# Counterdiabatic strip coupler with real coupling

## Problem

Two parallel silicon strips form a coupler for a vacuum wavelength of 1550 nm. Its length is $L=$ 40 µm. Light enters in the supermode of a uniform input section, with most of its power in strip 1. It must leave in the corresponding supermode of a uniform output section, with most of its power in strip 2.

**Target profiles.** Let $\kappa$ be the coupling coefficient and $\delta=(\beta_1-\beta_2)/2$ half the difference of the propagation constants. The mixing angle $\theta$, with $0<\theta<\pi$, is defined by $\tan\theta=\kappa/\delta$. With $s=z/L$, the target is

$$\kappa=\kappa_0,\qquad \delta=\kappa_0\cot\theta,\qquad \theta(s)=\theta_i+(\pi-2\theta_i)\,p(s),$$

$$p(s)=10s^3-15s^4+6s^5 .$$

**Data.**

- End angle: $\theta_i=$ 0.2 rad.
- Target coupling: $\kappa_0=$ 0.05 µm⁻¹, an assumed value, reached at an assumed gap $g_0=$ 200 nm.
- Gap law: $\kappa(g)=\kappa_0\,e^{-(g-g_0)/d}$, with an assumed decay length $d=$ 120 nm.
- Smallest gap that the process allows: $g_{\min}=$ 120 nm.

The model assumes that the gap alone sets $\kappa$ and that the strip widths alone set $\delta$.

**Tasks.**

1. Find a real coupling $\kappa_{\text{new}}$ and a detuning $\delta_{\text{new}}$ that carry the light from the input supermode to the output supermode without loss to the other supermode.
2. Tabulate the gap and the effective-index difference along the coupler.
3. Find the output power in strip 2, and describe the field at the midpoint.
4. Find the shortest length that the smallest gap permits for this family of profiles.

## Solution

### Step 1: Equations and conventions

The time factor is $e^{+i\omega t}$, so a forward wave varies as $e^{-i\beta z}$. The model keeps two orthogonal forward modes, normalised to power, with neither loss nor reflection. After the common phase from the mean propagation constant is removed, the amplitudes $a=(a_1,a_2)^T$ obey

$$\frac{da}{dz}=-iHa,\qquad H=\begin{pmatrix}\delta&\kappa\\ \kappa&-\delta\end{pmatrix}.$$

A prime on $\theta$ or $\varphi$ means $d/dz$. With $\Omega=\sqrt{\kappa^2+\delta^2}$, we have $\kappa=\Omega\sin\theta$ and $\delta=\Omega\cos\theta$. The supermodes are the columns of

$$Q=\begin{pmatrix}\cos\frac{\theta}{2}&-\sin\frac{\theta}{2}\\ \sin\frac{\theta}{2}&\cos\frac{\theta}{2}\end{pmatrix},\qquad Q^THQ=\begin{pmatrix}\Omega&0\\0&-\Omega\end{pmatrix}.$$

The first column is the supermode to be followed. For small $\theta$ it lies mainly in strip 1, and for $\theta$ near $\pi$ mainly in strip 2.

### Step 2: Find what disturbs the supermode

Write $a=Qc$, where $c$ holds the supermode amplitudes. Differentiation of $Q$ gives

$$\frac{dc}{dz}=-i\begin{pmatrix}\Omega&0\\0&-\Omega\end{pmatrix}c-\frac{\theta'}{2}\begin{pmatrix}0&-1\\1&0\end{pmatrix}c .$$

The last term mixes the supermodes at the rate $\theta'/2$. For the given profile,

$$\theta'=\frac{\pi-2\theta_i}{L}\,30s^2(1-s)^2 .$$

Since $s(1-s)$ peaks at $1/4$, the largest rate occurs at $s=1/2$:

$$\frac{\theta'_{\max}}{2}=\frac{15(\pi-2\theta_i)}{16L}= \text{0.0643 µm}^{-1}.$$

At that point $\delta=0$ and $\Omega=\kappa_0=$ 0.05 µm⁻¹. The mixing rate therefore exceeds half the supermode splitting, and the target profile needs a correction.

### Step 3: Cancel the mixing

Add a matrix $H_c$ to $H$ so that its contribution to $dc/dz$ cancels the mixing term. The matrix $\begin{pmatrix}0&-1\\1&0\end{pmatrix}$ commutes with the rotation $Q$, so the same form holds in the strip basis:

$$-iH_c=\frac{\theta'}{2}\begin{pmatrix}0&-1\\1&0\end{pmatrix}
\quad\Rightarrow\quad
H_c=\frac{\theta'}{2}\begin{pmatrix}0&-i\\ i&0\end{pmatrix}.$$

The upper off-diagonal element becomes

$$\kappa-\frac{i\theta'}{2}=\kappa_{\text{new}}e^{-i\varphi},\qquad
\kappa_{\text{new}}=\sqrt{\kappa^2+\left(\frac{\theta'}{2}\right)^2},\qquad
\varphi=\arctan\frac{\theta'}{2\kappa}.$$

The supermodes are now decoupled, but the coupling is complex.

### Step 4: Make the coupling real

Move the phase into the amplitudes:

$$a_1=e^{-i\varphi/2}b_1,\qquad a_2=e^{+i\varphi/2}b_2 .$$

In the first equation, the derivative of the phase factor contributes $-i(\varphi'/2)b_1$ on the left. Moving it to the right gives

$$\frac{db_1}{dz}=-i\left(\delta-\frac{\varphi'}{2}\right)b_1-i\kappa_{\text{new}}b_2 .$$

The second equation becomes

$$\frac{db_2}{dz}=-i\kappa_{\text{new}}b_1+i\left(\delta-\frac{\varphi'}{2}\right)b_2 .$$

These are the equations of a coupler with real coupling and

$$\boxed{\kappa_{\text{new}}=\sqrt{\kappa^2+(\theta'/2)^2},\qquad \delta_{\text{new}}=\delta-\varphi'/2}$$

For light launched in the first supermode, with $\varphi(0)=0$, the solution is

$$\begin{pmatrix}b_1\\b_2\end{pmatrix}=e^{-i\int_0^z\Omega\,dz'}\begin{pmatrix}\cos\frac{\theta}{2}\,e^{+i\varphi/2}\\[2pt] \sin\frac{\theta}{2}\,e^{-i\varphi/2}\end{pmatrix}.$$

The strip powers equal those of the target supermode at every $z$. The relative phase also agrees wherever $\varphi=0$. Here $\theta'=0$ at both ends, so $\varphi=0$ there and the input and output fields are the required supermodes.

The chosen polynomial also gives $\theta''=0$ at both ends. Since $\kappa$ is constant, this makes $\varphi'=0$ there. The new profiles therefore join the uniform sections without a step in $\kappa$ or $\delta$.

### Step 5: Insert the profile

For constant $\kappa=\kappa_0$, differentiation of the arctangent gives

$$\varphi'=\frac{\kappa_0\theta''}{2\kappa_{\text{new}}^2},\qquad
\delta_{\text{new}}=\kappa_0\cot\theta-\frac{\kappa_0\theta''}{4\kappa_{\text{new}}^2},$$

$$\theta''=\frac{\pi-2\theta_i}{L^2}\,60s(1-s)(1-2s).$$

**Worked point, $s=1/4$.** The polynomial and its derivatives with respect to $s$ are $53/512$, $135/128$ and $45/8$. Hence:

- $\theta=$ 0.484 rad
- $\theta'/2=$ 0.0361 µm⁻¹
- $\theta''=$ 0.00964 µm⁻²
- $\kappa_{\text{new}}=$ 0.0617 µm⁻¹
- $\delta=$ 0.0952 µm⁻¹
- $\varphi'/2=$ 0.0317 µm⁻¹
- $\delta_{\text{new}}=$ 0.0635 µm⁻¹

To turn these values into layout data, invert the gap law and use $\beta_j=2\pi n_j/\lambda$, where $n_j$ is the effective index of strip $j$:

$$g=g_0-d\ln\frac{\kappa_{\text{new}}}{\kappa_0},\qquad
\Delta n=n_1-n_2=\frac{\lambda\,\delta_{\text{new}}}{\pi}.$$

At $s=1/4$ this gives $g=$ 175 nm and $\Delta n=$ 0.0313.

| $s$ | $z$ (µm) | $\varphi$ (rad) | $\kappa_{\text{new}}$ (µm⁻¹) | $\delta_{\text{new}}$ (µm⁻¹) | $g$ (nm) | $\Delta n$ |
|---|---|---|---|---|---|---|
| 0 | 0 | 0 | 0.0500 | 0.247 | 200 | 0.122 |
| 1/8 | 5 | 0.241 | 0.0515 | 0.161 | 196 | 0.0795 |
| 1/4 | 10 | 0.626 | 0.0617 | 0.0635 | 175 | 0.0313 |
| 3/8 | 15 | 0.846 | 0.0754 | 0.0222 | 151 | 0.0109 |
| 1/2 | 20 | 0.910 | 0.0814 | 0 | 141 | 0 |

The second half follows from $p(1-s)=1-p(s)$. This relation turns $\theta$ into $\pi-\theta$, leaves $\theta'$ unchanged and reverses $\theta''$. Thus $\kappa_{\text{new}}$, $\varphi$ and $g$ repeat in reverse order, while $\delta_{\text{new}}$ and $\Delta n$ change sign.

How does the correction reshape the target coupling and detuning along the coupler? The plot compares the new profiles with the targets for $L=$ 40 µm, $\theta_i=$ 0.2 rad and $\kappa_0=$ 0.05 µm⁻¹. The coupling rises from $\kappa_0$ at the ends to 0.0814 µm⁻¹ at the midpoint, while the detuning is smaller in magnitude than its target in both halves and meets it at the ends and at the midpoint.

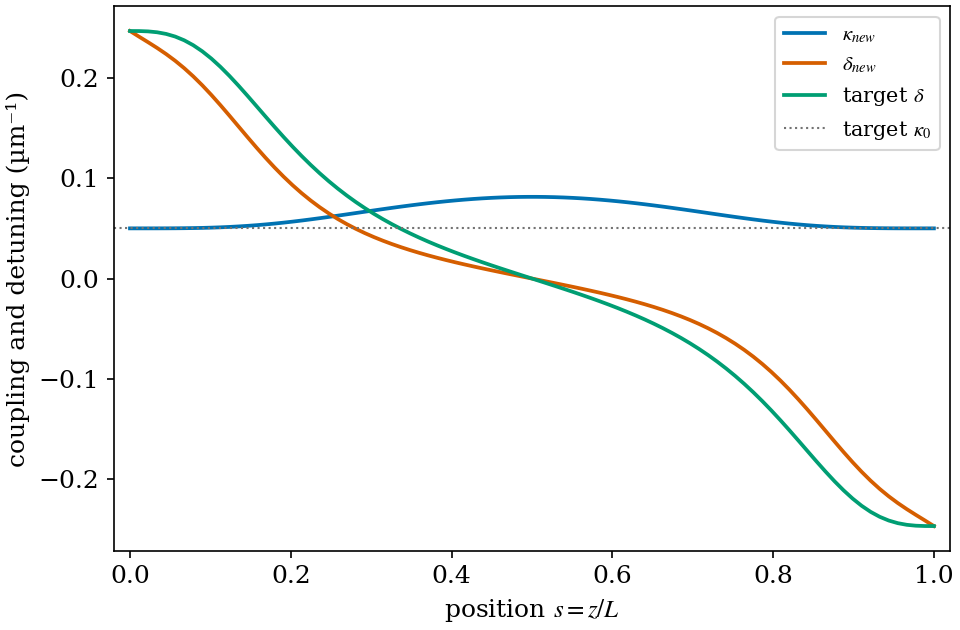

### Step 6: Output power and midpoint field

At $z=L$ the mixing angle is $\pi-\theta_i$. The fraction of the power in strip 2 is

$$P_2(L)=\sin^2\frac{\pi-\theta_i}{2}=\cos^2\frac{\theta_i}{2}= \text{99.00}\,\% .$$

The remainder in strip 1 belongs to the output supermode, because the output section still has finite coupling and detuning.

The power flow provides a check. From the equation for $b_2$,

$$\frac{dP_2}{dz}=2\kappa_{\text{new}}\,\mathrm{Im}(b_1b_2^*)=\kappa_{\text{new}}\sin\theta\sin\varphi=\frac{\theta'}{2}\sin\theta .$$

Its integral over the length is $\cos\theta_i$. This equals $\cos^2(\theta_i/2)-\sin^2(\theta_i/2)$, the difference between the output and input powers in strip 2.

At the midpoint both strips carry equal power, with a relative phase of magnitude $\varphi=$ 0.910 rad. The built coupler has $\delta_{\text{new}}=0$ there, so its own even supermode is $(1,1)^T/\sqrt2$. The power fraction of the field in that supermode is

$$\left|\frac{e^{i\varphi/2}+e^{-i\varphi/2}}{2}\right|^2=\cos^2\frac{\varphi}{2}= \text{80.7}\,\% .$$

The rest is in the odd supermode of the built coupler. The second half of the profile returns it, so the output is a single supermode.

### Step 7: Shortest length for the smallest gap

Since $\kappa$ is constant, $\kappa_{\text{new}}$ peaks where $\theta'$ peaks, at the midpoint. The smallest gap sets the largest coupling:

$$\kappa_{\max}=\kappa_0e^{(g_0-g_{\min})/d}= \text{0.0974 µm}^{-1}.$$

Keep $\theta_i$, $\kappa_0$ and $p(s)$ fixed. The condition $\kappa_0^2+(\theta'_{\max}/2)^2\le\kappa_{\max}^2$ then becomes

$$L\ge L_{\min}=\frac{15(\pi-2\theta_i)}{16\sqrt{\kappa_{\max}^2-\kappa_0^2}}= \text{30.8 µm}.$$

The chosen length of 40 µm exceeds this bound, and its midpoint gap of 141 nm exceeds the allowed minimum of 120 nm.

## Result

The coupler needs a gap that narrows from 200 nm at the ends to 141 nm at the midpoint. Its effective-index difference runs from 0.122 at the input to the opposite value at the output. Within the lossless two-mode model, these profiles deliver all the input power to the required output supermode, with 99.00 % of it in strip 2.